\section*{Frenkel--Kliewer--Koehler space charge in CaF$_2$ with anion Frenkel disorder}

\subsection*{Statement}

A pure crystal fills the half-space $x>0$ and ends in a planar surface at $x=0$. Its charged defects are fluoride vacancies, with charge $+e$ and concentration $n_v$, and fluoride interstitials, with charge $-e$ and concentration $n_i$. Here $e>0$ is the elementary charge, $k$ is the Boltzmann constant, $T$ is the temperature, and $\varepsilon=\varepsilon_r\varepsilon_0$ is the static permittivity of the crystal.

The surface acts as source and sink of fluoride ions. Two separate free energies describe the exchange:
\begin{itemize}
\item $g_v$ is the free energy of moving a fluoride ion from a regular site to a kink site on the surface, which leaves a vacancy.
\item $g_i$ is the free energy of moving a fluoride ion from a kink site on the surface to an interstitial site.
\end{itemize}
Both are defined with the initial and final sites at the same electrostatic potential and without the configurational entropy of the defects. Their sum $g_v+g_i$ is the free energy of forming a separated Frenkel pair.

The potential $\phi(x)$ is zero at the surface plane, $\phi(0)=0$, and tends to $\phi_b$ in the bulk. The potential measured from the bulk is $\psi=\phi-\phi_b$, so that $\psi_0=\psi(0)=-\phi_b$. With $N_v$ and $N_i$ the densities of regular fluoride sites and of interstitial sites, the bulk potential and the bulk concentration $c$ of each defect are
\begin{equation}
e\phi_b=\frac{g_i-g_v}{2}+\frac{kT}{2}\ln\frac{N_v}{N_i},
\qquad
c=\sqrt{N_vN_i}\,\exp\!\left(-\frac{g_v+g_i}{2kT}\right).
\label{eq:bulk}
\end{equation}
The potential profile is
\begin{equation}
\tanh\frac{e\psi(x)}{4kT}=\tanh\frac{e\psi_0}{4kT}\;e^{-x/L},
\qquad
L^2=\frac{\varepsilon kT}{2e^2c}.
\label{eq:profile}
\end{equation}
The concentrations follow from one decaying quantity $q$:
\begin{equation}
n_v=c\left(\frac{1+q}{1-q}\right)^2,\quad
n_i=c\left(\frac{1-q}{1+q}\right)^2,\quad
q=q_0e^{-x/L},\quad q_0=\tanh\frac{e\phi_b}{4kT}.
\label{eq:conc}
\end{equation}
The charge per area on the surface plane, which balances the space charge, is
\begin{equation}
\sigma_s=4ecL\,\sinh\frac{e\psi_0}{2kT}.
\label{eq:sigma}
\end{equation}

\subsection*{Site densities and sign}

In the fluorite structure the fluoride sites form a simple cubic array of edge $a/2$, where $a$ is the lattice constant. A cubic cell of edge $a$ therefore holds 8 fluoride sites and 8 small cubes. Calcium occupies the centres of 4 of these cubes. The model places an interstitial at the centre of an empty cube, which gives
\begin{equation}
N_v=\frac{8}{a^3},\qquad N_i=\frac{4}{a^3},\qquad \frac{N_v}{N_i}=2.
\label{eq:sites}
\end{equation}
The bulk is positive with respect to the surface when $g_i-g_v>-kT\ln 2$. The surface plane then carries negative charge, and vacancies are enriched beneath it. At equality the potential is flat. Equal free energies $g_v=g_i$ still leave $e\phi_b=\tfrac12kT\ln2$, because vacancies have twice as many sites as interstitials.

The same formulas cover an MX crystal with Schottky disorder, singly charged ions and equal site densities. Let $g_+$ and $g_-$ be the free energies of forming a cation vacancy, charge $-e$, and an anion vacancy, charge $+e$, by moving the ion to the surface. Replacing $g_i$ by $g_+$ and $g_v$ by $g_-$ gives $e\phi_b=(g_+-g_-)/2$.

\subsection*{Worked values}

Compiled values for CaF$_2$ are $a=5.466$ \AA\ (R\aa sander 2015, temperature not stated) and $\varepsilon_r=6.799$ (Andeen 1971, 300 K). The model crystal is assumed to keep both values at $T=1000$ K. Its defect free energies at that temperature are assumed to be $g_v=0.9$ eV and $g_i=1.5$ eV.

Equation \eqref{eq:bulk} gives a bulk potential of 0.330 V, of which the site ratio contributes 29.9 mV. The bulk concentration of each defect is 3.10 × 10¹⁶ cm$^{-3}$, and the decay length is 22.8 nm, or 41.8 lattice constants. The profile is as follows.

\begin{center}
\begin{tabular}{ccccc}
$x/L$ & $x$ (nm) & $\psi$ (V) & $n_v$ (cm$^{-3}$) & $n_i$ (cm$^{-3}$)\\
\hline
0 & 0 & −0.330 & 1.43 × 10¹⁸ & 6.75 × 10¹⁴\\
1 & 22.8 & −0.0967 & 9.53 × 10¹⁶ & 1.01 × 10¹⁶\\
2 & 45.7 & −0.0348 & 4.65 × 10¹⁶ & 2.07 × 10¹⁶\\
4 & 91.4 & −0.00469 & 3.28 × 10¹⁶ & 2.94 × 10¹⁶\\
\end{tabular}
\end{center}

At the surface plane the vacant fraction of fluoride sites is 2.91 × 10⁻⁵. The surface charge is −0.00151 C/m$^2$, equivalent to 9.40 × 10¹¹ excess fluoride ions per cm$^2$.

Equation \eqref{eq:conc}, which gives both concentrations from the single decaying quantity $q$, is plotted against depth for the model crystal at $T=1000$ K, with $g_v=0.9$ eV and $g_i=1.5$ eV. Vacancies are enriched and interstitials depleted by the same factor at each depth, so on the logarithmic scale the two curves are mirror images about the bulk concentration $c$. They are steepest at the surface and nearly merge at the right edge of the plot.

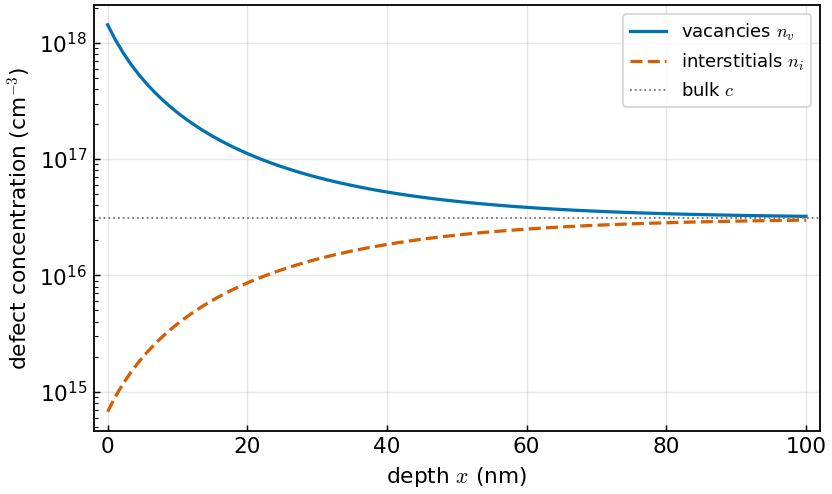

Deep in the crystal $\tanh(e\psi/4kT)$ approaches $e\psi/4kT$, so the tail is
\begin{equation}
\psi(x)\to-\frac{4kT}{e}\,q_0\,e^{-x/L}.
\label{eq:tail}
\end{equation}
Extrapolated back to $x=0$, this tail has magnitude 0.256 V in the model crystal. It is smaller than $|\psi_0|$ because $\tanh y<y$ for $y>0$. For any surface potential the extrapolated magnitude stays below $4kT/e$, because $|q_0|<1$.

\subsection*{First derivation: minimum of the free energy}

\paragraph{Free energy.}
Placing $n$ defects on $N$ sites per volume, with $n\ll N$, contributes $kTn[\ln(n/N)-1]$ to the free energy density. With $D$ the electric displacement, the free energy per area is
\begin{equation}
\mathcal F=\int_0^\infty\left[\sum_{j=v,i}\left(g_jn_j+kTn_j\ln\frac{n_j}{N_j}-kTn_j\right)+\frac{D^2}{2\varepsilon}\right]dx .
\label{eq:F}
\end{equation}
The uniform bulk contributes a divergent constant. It drops out when the concentrations are varied within a finite depth.

Each vacancy formed puts a fluoride ion on the surface, and each interstitial formed takes one from it. The crystal with its surface thus remains neutral, while the net charge inside is free to vary. Since the deep bulk is field-free, Gauss's law gives
\begin{equation}
D(x)=-e\int_x^\infty(n_v-n_i)\,dx'.
\label{eq:D}
\end{equation}

\paragraph{Variation.}
Let $\delta n=\delta n_v-\delta n_i$. Varying the field energy and exchanging the order of integration yields
\begin{equation}
\delta\!\int_0^\infty\!\frac{D^2}{2\varepsilon}\,dx
=-e\int_0^\infty\!\delta n(x')\left[\int_0^{x'}\frac{D}{\varepsilon}\,dx\right]dx'
=\int_0^\infty e\phi\,\delta n\,dx',
\label{eq:var}
\end{equation}
because $\phi(x)=-\int_0^x(D/\varepsilon)\,dx'$. The surface plane thus emerges as the zero of potential. Setting the coefficients of $\delta n_v$ and $\delta n_i$ in $\delta\mathcal F$ to zero gives
\begin{equation}
n_v=N_v\exp\!\left(-\frac{g_v+e\phi}{kT}\right),\qquad
n_i=N_i\exp\!\left(-\frac{g_i-e\phi}{kT}\right).
\label{eq:boltz}
\end{equation}
The second variation is $\int[kT(\delta n_v^2/n_v+\delta n_i^2/n_i)+\delta D^2/\varepsilon]\,dx$, which is positive. The stationary state is therefore a minimum.

\paragraph{Bulk.}
As $\phi$ tends to the constant $\phi_b$, the charge density tends to a constant. This constant is zero, since otherwise $D$ could not vanish in the bulk. Setting $n_v=n_i$ at $\phi=\phi_b$ in \eqref{eq:boltz} and taking logarithms gives $2e\phi_b=g_i-g_v+kT\ln(N_v/N_i)$. Multiplying the two concentrations gives $c^2=N_vN_i\exp[-(g_v+g_i)/kT]$. These are the two parts of \eqref{eq:bulk}.

\paragraph{Profile.}
With $u=e\psi/kT$, equation \eqref{eq:boltz} becomes $n_v=ce^{-u}$ and $n_i=ce^{u}$. Poisson's equation $\varepsilon\phi''=-e(n_v-n_i)$ then reads
\begin{equation}
u''=\frac{\sinh u}{L^2}.
\label{eq:pb}
\end{equation}
Multiplication by $u'$ and integration, with $u$ and $u'$ both zero in the bulk, gives
\begin{equation}
(u')^2=\frac{2(\cosh u-1)}{L^2}=\frac{4}{L^2}\sinh^2\frac u2 .
\label{eq:first}
\end{equation}
For $\psi_0\neq0$ the root that leads to $u\to0$ in the bulk is $u'=-(2/L)\sinh(u/2)$. Separating the variables and using
\begin{equation}
\frac{d}{du}\ln\left|\tanh\frac u4\right|=\frac{1}{2\sinh(u/2)}
\label{eq:logtanh}
\end{equation}
gives $\ln|\tanh(u/4)|=\ln|\tanh(u_0/4)|-x/L$, where $u_0=e\psi_0/kT$. The sign of $u$ does not change with depth, so this is \eqref{eq:profile}. For $\psi_0=0$ the solution is $u=0$, which also satisfies \eqref{eq:profile}.

The surface charge equals the displacement just inside the crystal:
\begin{equation}
\sigma_s=D(0)=-\varepsilon\psi'(0)=\frac{2\varepsilon kT}{eL}\sinh\frac{u_0}{2}.
\label{eq:sigmader}
\end{equation}
Inserting $\varepsilon kT=2e^2cL^2$ turns this into \eqref{eq:sigma}.

\subsection*{Second derivation: balance of rates and fluxes}

\paragraph{Fluxes.}
This route starts from the motion of the defects and works with concentrations instead of the potential. Let $D_v$ and $D_i$ be the diffusion coefficients and $\mathcal E$ the electric field along $x$. With the Einstein relation between mobility and diffusion, the fluxes into the crystal are
\begin{equation}
j_v=D_v\left(-n_v'+\frac{e\mathcal E}{kT}n_v\right),\qquad
j_i=D_i\left(-n_i'-\frac{e\mathcal E}{kT}n_i\right).
\label{eq:flux}
\end{equation}
In a steady state without net pair formation in the volume, each flux is independent of $x$. Gradients and field vanish in the deep bulk, so both fluxes are zero everywhere. Hence
\begin{equation}
\frac{n_v'}{n_v}=\frac{e\mathcal E}{kT},\qquad
\frac{n_i'}{n_i}=-\frac{e\mathcal E}{kT}.
\label{eq:zero}
\end{equation}

\paragraph{Surface exchange.}
At the surface plane, vacancies form at a rate proportional to $N_v$ and disappear at a rate proportional to $n_v(0)$. Detailed balance sets the ratio of the two rate constants to $\exp(-g_v/kT)$, with no electrostatic term because the exchange takes place at one potential. The same argument holds for interstitials with $g_i$. Since no net flux leaves the surface, the rates balance:
\begin{equation}
n_v(0)=N_ve^{-g_v/kT},\qquad n_i(0)=N_ie^{-g_i/kT}.
\label{eq:surf}
\end{equation}

\paragraph{Bulk.}
Adding the two parts of \eqref{eq:zero} shows that $(n_vn_i)'=0$. The product keeps its surface value at every depth. In the bulk the field tends to zero and the concentrations tend to constants, so Gauss's law requires $n_v=n_i=c$. Therefore $c^2=n_v(0)n_i(0)$, which is the second part of \eqref{eq:bulk}.

The potential follows by integrating $\phi'=-\mathcal E=-(kT/e)\,n_v'/n_v$ from the surface to the bulk:
\begin{equation}
e\phi_b=kT\ln\frac{n_v(0)}{c}=\frac{kT}{2}\ln\frac{n_v(0)}{n_i(0)}.
\label{eq:phikin}
\end{equation}
Inserting \eqref{eq:surf} gives the first part of \eqref{eq:bulk}.

\paragraph{Force balance.}
From \eqref{eq:zero} and Gauss's law $\varepsilon\mathcal E'=e(n_v-n_i)$ one finds $kT(n_v+n_i)'=\varepsilon\mathcal E\mathcal E'$. Integration with the bulk values gives
\begin{equation}
kT(n_v+n_i-2c)=\frac{\varepsilon\mathcal E^2}{2}.
\label{eq:pressure}
\end{equation}
The excess osmotic pressure of the defects balances the field stress at every depth.

\paragraph{Profile.}
Set $r=\sqrt{n_v/c}$, so that $n_i=c/r^2$. The left side of \eqref{eq:pressure} becomes $kTc(r-1/r)^2$. The root for which $r$ returns to 1 in the bulk is
\begin{equation}
\mathcal E=-\sqrt{\frac{2kTc}{\varepsilon}}\left(r-\frac1r\right).
\label{eq:field}
\end{equation}
By \eqref{eq:zero}, $r'=e\mathcal Er/(2kT)$, and thus
\begin{equation}
r'=-\frac{r^2-1}{2L}.
\label{eq:riccati}
\end{equation}
This Riccati equation becomes linear for $q=(r-1)/(r+1)$, because
\begin{equation}
q'=\frac{2r'}{(r+1)^2}=-\frac1L\,\frac{r-1}{r+1}=-\frac qL .
\label{eq:linear}
\end{equation}
Hence $q=q_0e^{-x/L}$. Solving for $r=(1+q)/(1-q)$ gives the concentrations in \eqref{eq:conc}.

Integrating $\phi'=-(kT/e)\,n_v'/n_v$ from depth $x$ to the bulk gives $e\psi=-kT\ln(n_v/c)$, or $r=e^{-e\psi/2kT}$. Then
\begin{equation}
q=\frac{e^{-e\psi/2kT}-1}{e^{-e\psi/2kT}+1}=-\tanh\frac{e\psi}{4kT}.
\label{eq:link}
\end{equation}
The exponential decay of $q$ is therefore the profile \eqref{eq:profile}, and $\psi_0=-\phi_b$ gives the stated $q_0$.

\subsection*{What each route assumes}

\paragraph{Both routes.}
The crystal is pure, with two mobile defects of charge $\pm e$. The defects are dilute and interact through the mean potential alone. The permittivity and the free energies $g_v$ and $g_i$ do not vary with depth. The surface is planar, its compensating charge lies in the plane $x=0$, and the free energy of a fluoride ion on a kink site does not depend on how many ions have been exchanged. The deep bulk is uniform and field-free.

\paragraph{First route.}
The crystal and its surface are in full thermodynamic equilibrium, and the free energy has the form \eqref{eq:F}. The Boltzmann factors come from the entropy of placing defects on sites. No transport coefficient and no reaction mechanism enters.

\paragraph{Second route.}
The state is steady, with no net pair formation in the volume. Both diffusion coefficients are positive, the Einstein relation holds, and detailed balance fixes the ratios of the surface rates. The Boltzmann factors come from these two relations, and no free energy functional is minimised. The values of the diffusion coefficients cancel. A pair reaction in the volume whose equilibrium product is $N_vN_i\exp[-(g_v+g_i)/kT]$ leaves the solution unchanged, since $n_vn_i$ has this value at every depth.